\section*{Does adding atomic $C_6$ coefficients put every atom at one point?}

I want the dispersion energy of CH$_4$ with H$_2$O from atomic coefficients. I start from the distributed Casimir--Polder formula, make every atom a local isotropic site, and add all fifteen atom--atom coefficients to get $C_6^{(AB)}=\sum_{ab}C_6^{(ab)}$. Then I use $-C_6^{(AB)}/R^6$, where $R$ is the carbon--oxygen distance. My test separation is 4 \AA.

This seems to treat each molecule as a point. Where exactly does that assumption enter, what is the first correction when I drop it, and how large is it for this pair?

\subsection*{Answer}

The assumption enters at the last step, when fifteen different distances are replaced by one $R$. Without it, the first correction at fixed orientation goes as $R^{-7}$. This term vanishes on averaging over free rotation, and the first correction is then an extra attraction going as $R^{-8}$. In the model below it adds 36.0\% to your one-centre energy at 4 \AA.

\subsubsection*{1. Up to the atom--atom sum, no common distance is needed}

Take two molecules with nondegenerate ground states, real wavefunctions and no exchange between them. Let $Q_t^a$ be the multipole operator of component $t$ on site $a$. The interaction is
\begin{equation}
V=\frac{1}{4\pi\varepsilon_0}\sum_{ab}\sum_{tu}Q_t^a\,T_{tu}^{ab}\,Q_u^b ,
\end{equation}
where $T_{tu}^{ab}$ depends on the actual vector from $a$ to $b$. I divide polarisabilities by $4\pi\varepsilon_0$, so that a dipole polarisability is a volume:
\begin{equation}
\alpha_{tt'}^{aa'}(iv)=\frac{1}{4\pi\varepsilon_0}\sum_{m\neq0}
\frac{2\omega_m\langle0|Q_t^a|m\rangle\langle m|Q_{t'}^{a'}|0\rangle}{\hbar(\omega_m^2+v^2)} .
\end{equation}
In second order, the terms with both molecules excited carry the denominator $\hbar(\omega_m+\omega_n)$. It separates through
\begin{equation}
\frac{1}{\omega_m+\omega_n}=\frac{2}{\pi}\int_0^\infty
\frac{\omega_m\omega_n}{(\omega_m^2+v^2)(\omega_n^2+v^2)}\,dv ,
\end{equation}
and the energy becomes
\begin{equation}
E=-\frac{\hbar}{2\pi}\sum_{aa'bb'}\sum_{tt'uu'}T_{tu}^{ab}T_{t'u'}^{a'b'}
\int_0^\infty\alpha_{tt'}^{aa'}(iv)\,\alpha_{uu'}^{bb'}(iv)\,dv .
\label{eq:master}
\end{equation}

Now use your local isotropic model. Each site has a dipole polarisability $\alpha^a(iv)$ and nothing else: no charge flow, no response at one site to a field at another, and no higher multipoles. For two dipoles a distance $R_{ab}$ apart, with unit vector $\mathbf e$ between them,
\begin{equation}
T_{ij}^{ab}=\frac{\delta_{ij}-3e_ie_j}{R_{ab}^3},\qquad
\sum_{ij}\left(T_{ij}^{ab}\right)^2=\frac{6}{R_{ab}^6}.
\end{equation}
Equation \eqref{eq:master} then reduces to
\begin{equation}
E=-\sum_{ab}\frac{C_6^{(ab)}}{R_{ab}^6},\qquad
C_6^{(ab)}=\frac{3\hbar}{\pi}\int_0^\infty\alpha^a(iv)\,\alpha^b(iv)\,dv .
\label{eq:atoms}
\end{equation}
Every pair still has its own distance.

\subsubsection*{2. The step that puts the atoms at one point}

Let $\mathbf R=R\mathbf n$ run from carbon to oxygen. Let $\mathbf r_a$ be the position of site $a$ relative to carbon, and $\mathbf r_b$ that of site $b$ relative to oxygen. Then
\begin{equation}
\mathbf R_{ab}=\mathbf R+\mathbf d_{ab},\qquad
\mathbf d_{ab}=\mathbf r_b-\mathbf r_a .
\end{equation}
Setting every $\mathbf d_{ab}$ to zero in \eqref{eq:atoms} gives your expression,
\begin{equation}
E_0=-\frac{C_6^{(AB)}}{R^6},\qquad C_6^{(AB)}=\sum_{ab}C_6^{(ab)} .
\end{equation}
The sum of coefficients is therefore correct as the coefficient of $R^{-6}$. The assumption is that this leading term can stand for the whole sum at your $R$.

The same expansion in molecular size over distance governs charge flow, if you keep it in \eqref{eq:master}. Products of $T$ then appear with formal powers from $R^{-2}$ to $R^{-5}$. Each molecule keeps its total charge, so $\sum_a\alpha_{0t'}^{aa'}(iv)=0$, where the index 0 means charge. Any part of $T_{0u}^{ab}$ that does not depend on $\mathbf r_a$ therefore drops out, and likewise for $B$. For two charges the first surviving part of $1/|\mathbf R+\mathbf r_b-\mathbf r_a|$ is
\begin{equation}
\sum_{ij}r_{a,i}\,r_{b,j}\,\frac{\delta_{ij}-3n_in_j}{R^3}.
\end{equation}
A charge--dipole factor similarly needs one power of the charge site's position, which turns $R^{-2}$ into $R^{-3}$. Each of the two $T$ factors thus starts at $R^{-3}$, and the energy starts at $R^{-6}$. From here on I return to the local model.

\subsubsection*{3. The first correction at fixed orientation}

Keep $\mathbf d_{ab}$ and expand for $d_{ab}<R$:
\begin{equation}
\frac{1}{|\mathbf R+\mathbf d|^6}=\frac{1}{R^6}\left[1-\frac{6\,\mathbf n\cdot\mathbf d}{R}
+\frac{24(\mathbf n\cdot\mathbf d)^2-3d^2}{R^2}+\dots\right].
\label{eq:expand}
\end{equation}
This follows from $(1+\epsilon)^{-3}=1-3\epsilon+6\epsilon^2-\dots$ with $\epsilon=2\mathbf n\cdot\mathbf d/R+d^2/R^2$.

Define weights $w_{ab}=C_6^{(ab)}/C_6^{(AB)}$, which add up to 1. In a regular tetrahedron with four equal hydrogens the $\mathbf r_a$ cancel in the weighted sum. Water leaves the mean displacement
\begin{equation}
\bar{\mathbf b}=\sum_{ab}w_{ab}\,\mathbf r_b ,
\end{equation}
which points from oxygen along the symmetry axis towards the hydrogen side. Hence
\begin{equation}
E=-\frac{C_6^{(AB)}}{R^6}\left[1-\frac{6\,\mathbf n\cdot\bar{\mathbf b}}{R}+O(R^{-2})\right].
\label{eq:seven}
\end{equation}
If the water hydrogens face methane, $\mathbf n\cdot\bar{\mathbf b}$ is negative and the attraction grows. If they face away, this term weakens it.

You can remove the $R^{-7}$ term for every orientation by measuring distance from carbon to the point $\bar{\mathbf b}$ instead of to oxygen. All $\mathbf r_b$ then become $\mathbf r_b-\bar{\mathbf b}$, whose weighted sum is zero.

\subsubsection*{4. The first correction for freely rotating molecules}

Now hold the carbon--oxygen distance fixed and rotate both molecules independently, giving all orientations equal weight. The linear term in \eqref{eq:expand} averages to zero. With $\langle(\mathbf n\cdot\mathbf d)^2\rangle=\langle d^2\rangle/3$, the quadratic term becomes $(8-3)\langle d^2\rangle/R^2$. The cross term $\mathbf r_a\cdot\mathbf r_b$ also averages to zero, so $\langle d_{ab}^2\rangle=r_a^2+r_b^2$. The result is
\begin{equation}
\langle E\rangle=-\frac{C_6^{(AB)}}{R^6}-\frac{C_8^{\rm geo}}{R^8}-\dots,\qquad
C_8^{\rm geo}=5\sum_{ab}C_6^{(ab)}\left(r_a^2+r_b^2\right).
\label{eq:eight}
\end{equation}
The label ``geo'' marks the origin of this term: the sites have dipole polarisabilities alone, and the $R^{-8}$ term comes from their positions.

The sign of the remainder can be settled too. Averaging $|\mathbf R+\mathbf d|^{-6}$ over the direction of $\mathbf d$ at fixed length gives
\begin{equation}
\frac{1}{2}\int_{-1}^{1}\frac{du}{(R^2+d^2+2Rdu)^3}
=\frac{1}{R^6}\,\frac{1+x}{(1-x)^4},\qquad x=\frac{d^2}{R^2}.
\label{eq:shell}
\end{equation}
Its series, $1+5x+14x^2+\dots$, is a product of two series without negative coefficients. Every further term therefore adds attraction, and \eqref{eq:eight} cut after $R^{-8}$ is a lower bound on the strengthening, provided that $r_a+r_b<R$ for all pairs.

For a pair with one site at a molecular centre, \eqref{eq:shell} is the complete average. For a hydrogen--hydrogen pair, $d$ still depends on the angle between $\mathbf r_a$ and $\mathbf r_b$. Averaging over that angle multiplies $R^{-6}$ by
\begin{equation}
\frac{R^2}{4r_ar_b}\left[\varphi\!\left(\frac{(r_a+r_b)^2}{R^2}\right)
-\varphi\!\left(\frac{(r_a-r_b)^2}{R^2}\right)\right],\quad
\varphi(x)=\frac{2}{3(1-x)^3}-\frac{1}{2(1-x)^2}.
\label{eq:hh}
\end{equation}
Here $\varphi'(x)=(1+x)/(1-x)^4$, which is why the integral closes. Equations \eqref{eq:shell} and \eqref{eq:hh} give the full rotational average of the atom--atom sum, against which the first correction can be judged.

\subsubsection*{5. Numbers for CH$_4$ with H$_2$O}

All molecular parameters here are assumed, so the results belong to this model. Each atom responds as one oscillator,
\begin{equation}
\alpha^a(iv)=\frac{\alpha_a\omega_a^2}{\omega_a^2+v^2},\qquad
C_6^{(ab)}=\frac{3\hbar}{2}\,\alpha_a\alpha_b\,\frac{\omega_a\omega_b}{\omega_a+\omega_b}.
\end{equation}
The assumed static polarisability volumes are 1.0 \AA$^3$ for C, 0.4 \AA$^3$ for each methane H, 0.9 \AA$^3$ for O and 0.3 \AA$^3$ for each water H. The assumed oscillator energies $\hbar\omega_a$ are 14 eV for C, 18 eV for O and 16 eV for both kinds of H. The assumed geometry has C--H bonds of 1.1 \AA, O--H bonds of 1.0 \AA{} and a water angle of 105 degrees.

\begin{center}
\begin{tabular}{lcc}
Pair type & Number of pairs & $C_6^{(ab)}$ per pair (eV \AA$^6$)\\ \hline
C with O & 1 & 10.6\\
C with water H & 2 & 3.36\\
methane H with O & 4 & 4.57\\
methane H with water H & 8 & 1.44
\end{tabular}
\end{center}

Counting every pair gives $C_6^{(AB)}=$ 47.2 eV \AA$^6$. The positions give $C_8^{\rm geo}=$ 272 eV \AA$^8$.

At 4 \AA{} the one-centre attraction is 11.5 meV. The $R^{-8}$ term adds 4.14 meV, and the full rotational average of the atom--atom sum is an attraction of 17.9 meV. The relative strengthening at several distances is:

\begin{center}
\begin{tabular}{ccc}
$R$ (\AA) & $R^{-8}$ term (\% of $|E_0|$) & Full average minus $|E_0|$ (\% of $|E_0|$)\\ \hline
4 & 36.0 & 55.6\\
5 & 23.0 & 29.7\\
6 & 16.0 & 18.9\\
8 & 9.00 & 9.86
\end{tabular}
\end{center}

The first correction falls to one tenth of $|E_0|$ at
\begin{equation}
R_{1/10}=\sqrt{\frac{10\,C_8^{\rm geo}}{C_6^{(AB)}}},
\end{equation}
which is 7.59 \AA{} here. At your test separation the point-molecule assumption is thus a substantial part of the answer, and the $R^{-8}$ term alone does not repair all of it.

For fixed orientations, take the water axis along the carbon--oxygen line. The mean displacement $\bar b$ is 0.235 \AA, so the $R^{-7}$ term in \eqref{eq:seven} changes the attraction at 4 \AA{} by 35.3\% of $|E_0|$, upwards with the water hydrogens facing methane and downwards with them facing away.

To sum all fifteen pairs, the methane orientation must be fixed as well. Put $\mathbf n$ along $z$ and the water molecule in the $xz$ plane. Place the methane hydrogens at $r_{\rm CH}/\sqrt3$ times $(1,1,1)$, $(-1,-1,1)$, $(1,-1,-1)$ and $(-1,1,-1)$. The attraction from \eqref{eq:atoms} is then 1.89 times $|E_0|$ with the water hydrogens facing methane, and 0.919 times $|E_0|$ with them facing away. In the second case the one-centre formula overestimates the attraction, although it underestimates the rotational average.

The plot below shows the attraction divided by $|E_0|$ at the same $R$, for these two fixed orientations and for free rotation, with the assumed polarisabilities, oscillator energies and molecular geometries held fixed. The average cut after $R^{-8}$ approaches the full rotational average as $R$ grows. The two fixed orientations stay on opposite sides of the one-centre value over the whole range shown.

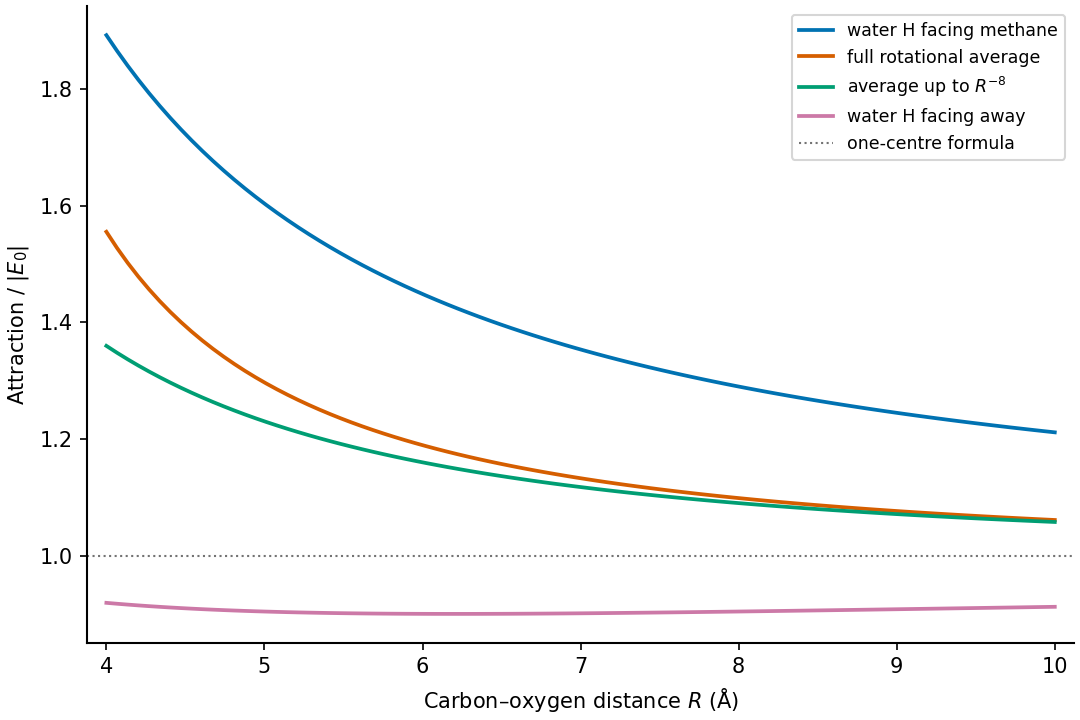

Moving the water centre to $\bar{\mathbf b}$ removes the $R^{-7}$ term but leaves most of the $R^{-8}$ term. The weighted mean of $r_b^2$ drops by $\bar b^2$, so the rotational correction at the same numerical distance, now measured to the new centre, is 34.3\% instead of 36.0\%.

\subsubsection*{What to do with your calculation}

Keep your atomic coefficients and leave the distances inside the sum: use $-\sum_{ab}C_6^{(ab)}/R_{ab}^6$ for a given geometry. If you need a function of $R$ alone for freely rotating molecules, add $-C_8^{\rm geo}/R^8$ as the first correction, or use \eqref{eq:shell} and \eqref{eq:hh} for the full average within the same local, isotropic, dipole-only model.